## Problem

A model interconnect film of thickness $h$ = 2000 nm consists of a brittle dielectric and ductile metal lines and is bonded to an elastic substrate. A channel crack cuts the dielectric through the full film depth and advances along the film. The lines cross the crack plane at right angles. They are finely and evenly spaced over that plane and fill a fraction $f$ = 0.2 of its area. Before cracking, a uniform tension $\sigma$ = 300 MPa acts normal to the plane.

Assumed model parameters:

- plane-strain modulus $E'=E/(1-\nu^2)$ = 80 GPa, the same for lines and dielectric
- line flow stress $Y$ = 400 MPa
- channelling coefficient $Z$ = 2
- dielectric fracture energy $\Gamma$ = 4 J/m² of broken dielectric

The lines are assumed to remain ductile and intact, and to pull on the crack faces at constant stress $Y$ wherever the crack is open. Fracture of the dielectric and stretching of the lines are the only dissipation.

(a) Find the steady energy release rate $G_\mathrm{tip}$ at the crack front, per unit area of the whole crack plane.
(b) Does the crack advance? Would it advance in a line-free film with the same $\sigma$, $h$, $E'$, $Z$ and $\Gamma$?
(c) Which line fraction $f_c$ just stops it at the same $\sigma$?

## Solution

**Opening.** Far behind the front, the closely spaced lines act as a uniform traction $fY$. Lowering the face traction from $\sigma$ to $t$ opens the crack by a depth-averaged amount

$$\bar\delta(t)=\frac{2Zh(\sigma-t)}{E'},$$

which defines $Z$.

**Energy balance.** Per unit length of advance, lowering the traction from $\sigma$ to $fY$ releases

$$h\int_{fY}^{\sigma}t\,\frac{2Zh}{E'}\,dt=\frac{Zh^2(\sigma^2-f^2Y^2)}{E'}.$$

Stretching the lines absorbs

$$h\,fY\,\bar\delta(fY)=\frac{2Zh^2fY(\sigma-fY)}{E'}.$$

The difference reaches the front. Dividing it by $h$ gives

$$G_\mathrm{tip}=\frac{Zh(\sigma-fY)^2}{E'},\qquad \sigma>fY.$$

**(a)** The bridging traction is $fY$ = 0.2 × 400 MPa = 80 MPa, which is below $\sigma$. The net stress is 300 MPa − 80 MPa = 220 MPa, so

$G_\mathrm{tip}$ = 2 × (2000 nm) × (220 MPa)² / (80 GPa) = **2.42 J/m²**.

**(b)** Only the fraction $1-f$ of the crack plane is dielectric, so advance requires $G_\mathrm{tip}\ge(1-f)\Gamma$. Here

$(1-f)\Gamma$ = (1 − 0.2) × 4 J/m² = 3.20 J/m².

This exceeds $G_\mathrm{tip}$, so **the crack does not advance**. Without lines,

$G_0=Zh\sigma^2/E'$ = 2 × (2000 nm) × (300 MPa)² / (80 GPa) = 4.50 J/m².

This exceeds $\Gamma$, so **the line-free film cracks**.

**(c)** Set $G_\mathrm{tip}=(1-f_c)\Gamma$ and write $s=\sigma-f_cY$. Since $1-f_c=(Y-\sigma+s)/Y$,

$$s^2-qs-q(Y-\sigma)=0,\qquad q=\frac{E'\Gamma}{ZhY}.$$

With $Y>\sigma$, the one positive root is

$$s=\frac q2+\sqrt{\frac{q^2}{4}+q(Y-\sigma)},\qquad f_c=\frac{\sigma-s}{Y}.$$

The values are $q$ = 200 MPa and $s$ = 273 MPa, hence

$f_c$ = (300 MPa − 273 MPa) / (400 MPa) = **0.0670**.

The specified fraction 0.2 lies above this threshold, in agreement with (b).

How many lines does it take to stop the crack? The plot compares the supplied $G_\mathrm{tip}$ with the required $(1-f)\Gamma$ as the line fraction varies, with $\sigma$ = 300 MPa, $h$ = 2000 nm, $E'$ = 80 GPa, $Y$ = 400 MPa, $Z$ = 2 and $\Gamma$ = 4 J/m² held fixed. Both fall as lines replace dielectric, but $G_\mathrm{tip}$ falls faster and drops below the requirement at $f_c$ = 0.0670, so the crack advances only to the left of the crossing.

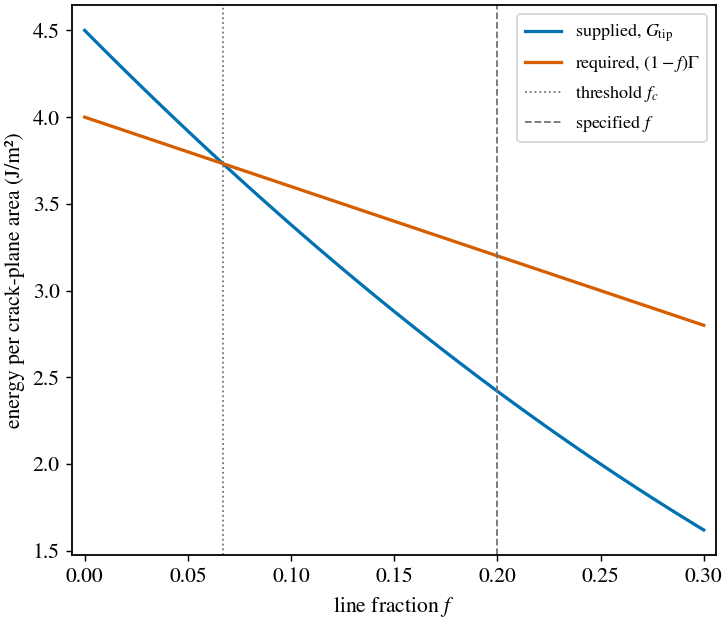

